# Time-dependent coercivity of a uniaxial element: solution key

## Question

A perpendicular free layer of a magnetic tunnel junction is modelled as a single uniaxial moment. A rectangular field pulse of amplitude $H$ and duration $t$ is applied along the easy axis, against the initial magnetisation. The coercive field $H_c(t)$ is the amplitude at which half of a large set of identical, independent elements has switched by the end of the pulse.

(a) Derive $H_c(t)$ from the energy barrier and a rate equation. [6]

(b) Derive it again from the rotational diffusion of the moment, without presupposing an activated rate. [10]

(c) Evaluate it for a CoFeB-type model layer of diameter 30 nm and a pulse of 1 ms. [3]

(d) State what each route assumes. [3]

**Result to be obtained**

$$H_c(t)=H_k\left\{1-\sqrt{\frac{k_BT}{KV}\,\ln\frac{f_0t}{\ln 2}}\right\},\qquad 1<\frac{f_0t}{\ln2}<e^{KV/k_BT}.$$

## Conventions

SI units are used, with $H$ in A/m. The layer has volume $V$, saturation magnetisation $M_s$ and effective uniaxial anisotropy density $K>0$, which includes the demagnetising energy of the layer. The anisotropy field, the reduced field and the stability factor are

$$H_k=\frac{2K}{\mu_0M_s},\qquad h=\frac{H}{H_k},\qquad \Delta=\frac{KV}{k_BT}.$$

Let $\theta$ be the angle between the moment and its initial direction, and let $z=\cos\theta$. The element starts at $z=1$, and the field points towards $z=-1$. The energy is therefore $E=KV(1-z^2)+\mu_0M_sVHz$. Since $\mu_0M_sVH=2KVh$, the energy in units of $k_BT$ is

$$\varepsilon(z)=\Delta(1-z^2+2hz)=\Delta(1+h^2)-\Delta(z-h)^2 .$$

The second form follows by completing the square. Both routes take $0<h<1$.

## (a) First derivation: barrier and rate equation

**Step 1: the barrier.** The function $\varepsilon(z)$ is a downward parabola with its maximum at $z=h$, inside the interval $-1<z<1$. Its slope at the starting point is $\varepsilon'(1)=-2\Delta(1-h)<0$, so the energy rises as the moment leaves $z=1$, and the initial state is a local minimum.

The energy depends on $z$ alone. By continuity, each path on the sphere from $z=1$ to $z=-1$ crosses the circle $z=h$. The lowest barrier is therefore

$$\varepsilon(h)-\varepsilon(1)=\Delta(1+h^2)-2\Delta h=\Delta(1-h)^2,$$

which is the energy $KV(1-H/H_k)^2$.

**Step 2: the rate.** Thermal activation with a constant attempt frequency $f_0$ gives the Arrhenius rate

$$\Gamma(h)=f_0\,e^{-\Delta(1-h)^2}.$$

**Step 3: the surviving fraction.** Let $n(t)$ be the fraction that has not switched. With returns left out,

$$\frac{dn}{dt}=-\Gamma n,\qquad n(0)=1,\qquad n(t)=e^{-\Gamma t}.$$

The size of the omitted term follows from the same model. The barrier for a return is $\varepsilon(h)-\varepsilon(-1)=\Delta(1+h)^2$. With the same $f_0$, the return rate is $r\Gamma$, where

$$r=e^{-\Delta[(1+h)^2-(1-h)^2]}=e^{-4\Delta h}.$$

Until half of the elements have switched, $1-n\le n$. The omitted gain $r\Gamma(1-n)$ is then at most $r$ times the loss $\Gamma n$.

**Step 4: the half-switching condition.** Setting $n(t)=1/2$ gives $\Gamma t=\ln2$, or

$$\Delta(1-h)^2=\ln\frac{f_0t}{\ln2}.$$

For $0<h<1$ the quantity $1-h$ is positive, which selects the positive square root:

$$h_c=1-\sqrt{\frac1\Delta\ln\frac{f_0t}{\ln2}} .$$

Multiplication by $H_k$ gives the stated law. The condition $0<h_c<1$ requires the logarithm to lie between $0$ and $\Delta$, which is the stated range of $t$. Since $\Gamma$ increases with $h$ in this range, the half-switching field is unique.

## (b) Second derivation: first-passage time of a diffusing moment

**Step 1: the equation of motion.** Let the direction of the moment perform rotational diffusion with coefficient $D$ (unit s$^{-1}$) and drift down the energy gradient, with the Boltzmann distribution as equilibrium. Precession about the easy axis changes the azimuth and leaves $z$ unchanged. The probability density $p(z,t)$ then obeys

$$\frac{\partial p}{\partial t}=D\frac{\partial}{\partial z}\left[(1-z^2)\left(\frac{\partial p}{\partial z}+\varepsilon'(z)\,p\right)\right].$$

The bracket vanishes for $p\propto e^{-\varepsilon}$, as equilibrium requires.

**Step 2: the mean switching time.** An element counts as switched when it first reaches $a=2h-1$. This point lies beyond the maximum and has the energy of the starting point, $\varepsilon(a)=\varepsilon(1)$. Let $T_1(z)$ be the mean time to reach $a$ from $z$. The adjoint of the operator in Step 1, applied to $T_1$, gives $-1$:

$$D\,e^{\varepsilon}\frac{d}{dz}\left[(1-z^2)e^{-\varepsilon}\frac{dT_1}{dz}\right]=-1,\qquad T_1(a)=0 .$$

The bracket vanishes at the pole $z=1$, where $T_1$ is regular. Division by $De^{\varepsilon}$, integration from $z$ to $1$, and a second integration from $a$ to $1$ give

$$T_1(1)=\frac1D\int_a^1\frac{e^{\varepsilon(z)}}{1-z^2}\left[\int_z^1e^{-\varepsilon(y)}dy\right]dz .$$

**Step 3: the integrals for large $\Delta$.** Let $\Delta\to\infty$ at fixed $h$. The outer integral is dominated by $z$ near $h$. To see this, note that $\varepsilon(y)\ge\varepsilon(1)$ on $[a,1]$, so the inner integral is at most $(1-z)e^{-\varepsilon(1)}$. Where $|z-h|>\delta$, the outer integrand is then at most

$$\frac{e^{\Delta(1-h)^2-\Delta\delta^2}}{1+z},$$

with $1+z\ge2h>0$. This part is smaller than the peak contribution found below by a factor that vanishes exponentially in $\Delta$.

For $z$ near $h$, the inner integral is dominated by its end $y=1$, where $\varepsilon(y)\simeq2\Delta h+2\Delta(1-h)(1-y)$. Hence

$$\int_z^1e^{-\varepsilon(y)}dy\simeq\frac{e^{-2\Delta h}}{2\Delta(1-h)} .$$

The remaining outer integral is Gaussian:

$$\int\frac{e^{\Delta(1+h^2)-\Delta(z-h)^2}}{1-z^2}\,dz\simeq\frac{e^{\Delta(1+h^2)}}{1-h^2}\sqrt{\frac{\pi}{\Delta}} .$$

The product of the two, divided by $D$, is

$$T_1(1)\simeq\frac{e^{\Delta(1-h)^2}}{f_0(h)},\qquad f_0(h)=\frac{2D\,\Delta^{3/2}}{\sqrt\pi}(1-h)^2(1+h).$$

The barrier has emerged from the integrals, and the attempt frequency has been derived.

**Step 4: from the mean to the median.** The moments $T_n(z)$ of the first-passage time satisfy the same equation with $-nT_{n-1}$ on the right and $T_n(a)=0$. Hence

$$T_n(1)=\frac nD\int_a^1\frac{e^{\varepsilon(z)}}{1-z^2}\left[\int_z^1e^{-\varepsilon(y)}T_{n-1}(y)\,dy\right]dz .$$

The dominant region is again $z$ near $h$ and $y$ near $1$. The difference $T_{n-1}(1)-T_{n-1}(y)$ is an outer integral over $(y,1)$, which excludes the peak at $z=h$, so its ratio to $T_{n-1}(1)$ tends to zero. Therefore

$$T_n(1)\simeq n\,T_1(1)\,T_{n-1}(1)\quad\Rightarrow\quad T_n(1)\simeq n!\,[T_1(1)]^n .$$

These are the moments of an exponential distribution, which is determined by its moments. To leading order the unswitched fraction is thus $e^{-t/T_1(1)}$.

**Step 5: the half-switching condition.** The fraction equals $1/2$ when $T_1(1)=t/\ln2$. Insertion of Step 3 gives

$$e^{\Delta(1-h_c)^2}=\frac{f_0t}{\ln2},\qquad f_0\equiv f_0(h_c).$$

The logarithm and the positive square root give

$$H_c=H_k\left\{1-\sqrt{\frac{k_BT}{KV}\ln\frac{f_0t}{\ln2}}\right\},$$

in agreement with part (a). Here $f_0$ is the attempt frequency at the coercive field.

## (c) Evaluation

The layer is a disc at 300 K. The assumed model parameters are a thickness of 1.5 nm, $K$ = 2.5 × 10⁵ J/m³, $M_s$ = 10⁶ A/m and $f_0$ = 10⁹ s$^{-1}$. The results below belong to this model.

| Quantity | Value |
|---|---|
| $\Delta=KV/k_BT$ | 64.0 |
| $\mu_0H_k$ | 0.500 T |
| $\ln(f_0t/\ln2)$ | 14.2 |
| $h_c=H_c/H_k$ | 0.529 |
| $\mu_0H_c$ | 0.265 T |

The logarithm lies between $0$ and $\Delta$, so the law applies. A pulse ten times as long lowers $\mu_0H_c$ to 0.246 T. The return ratio of part (a) is $r$ = 1.4 × 10⁻⁵⁹, which justifies leaving returns out of the rate equation for this model.

How strongly does the coercive field depend on the pulse duration when the diameter of the element changes? The figure shows $\mu_0H_c(t)$ for the layer of diameter 30 nm and for a smaller and a larger one, with the thickness, $K$, $M_s$, $f_0$ and the temperature held at the values above. The smaller the element, the lower its coercive field and the more steeply it falls as the pulse is lengthened.

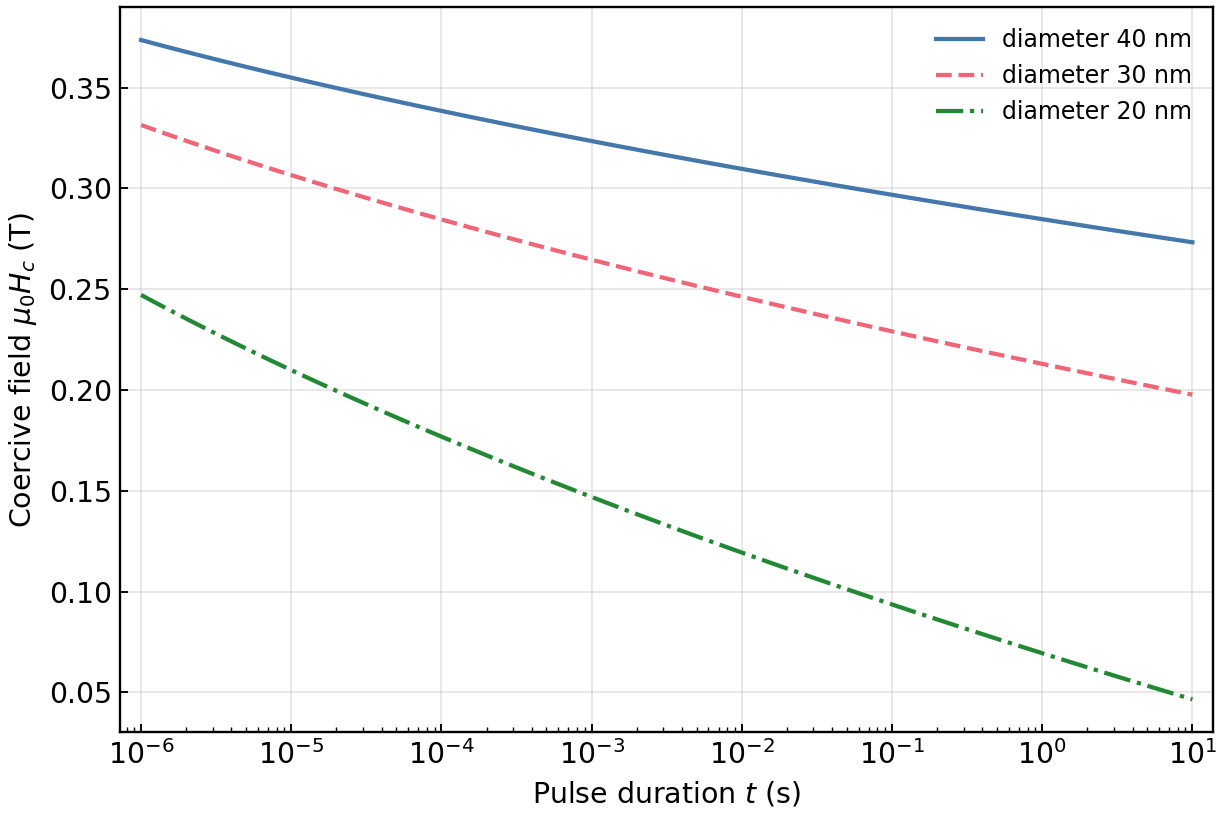

**Check of the second route.** The diffusion coefficient that gives the assumed $f_0$ at $h_c$ is

$$D=\frac{\sqrt\pi\,f_0}{2\Delta^{3/2}(1-h_c)^2(1+h_c)},$$

which is 5.11 × 10⁶ s$^{-1}$. The substitution $y=1-(1-z)s$ turns the double integral of Step 2 into

$$T_1(1)=\frac1D\int_{2h-1}^{1}\frac{dz}{1+z}\int_0^1ds\;e^{\Delta\{[1-(1-z)s-h]^2-(z-h)^2\}} .$$

Numerical integration at $h=h_c$ gives 1.55 ms. The half-switching condition asks for $t/\ln2$ = 1.44 ms. The difference comes from the large-$\Delta$ evaluation of the integrals in Step 3.

## (d) What each route assumes

**Both routes** assume

- coherent rotation of one moment of fixed length, with uniaxial anisotropy;
- a field exactly along the easy axis, constant during the pulse, with $0<H<H_k$;
- constant temperature, and identical elements that switch independently.

**The first route** further assumes

- an Arrhenius rate with an attempt frequency $f_0$ that does not depend on field;
- switching without memory, so that one rate describes the whole pulse;
- no return of switched elements.

**The second route** further assumes

- rotational diffusion with a constant coefficient $D$ and Boltzmann equilibrium;
- a start at $z=1$, and switching counted at the first arrival at $z=2h-1$;
- the leading order for $\Delta\to\infty$ at fixed $h$.

The second route derives the activated rate and the exponential decay that the first one postulates. Its attempt frequency depends on field, so the closed formula for $H_c$ requires the value of $f_0$ at $H_c$. If $D$ is given instead, $h_c=1-\sqrt{\Delta^{-1}\ln[f_0(h_c)t/\ln2]}$ is an implicit equation for $h_c$.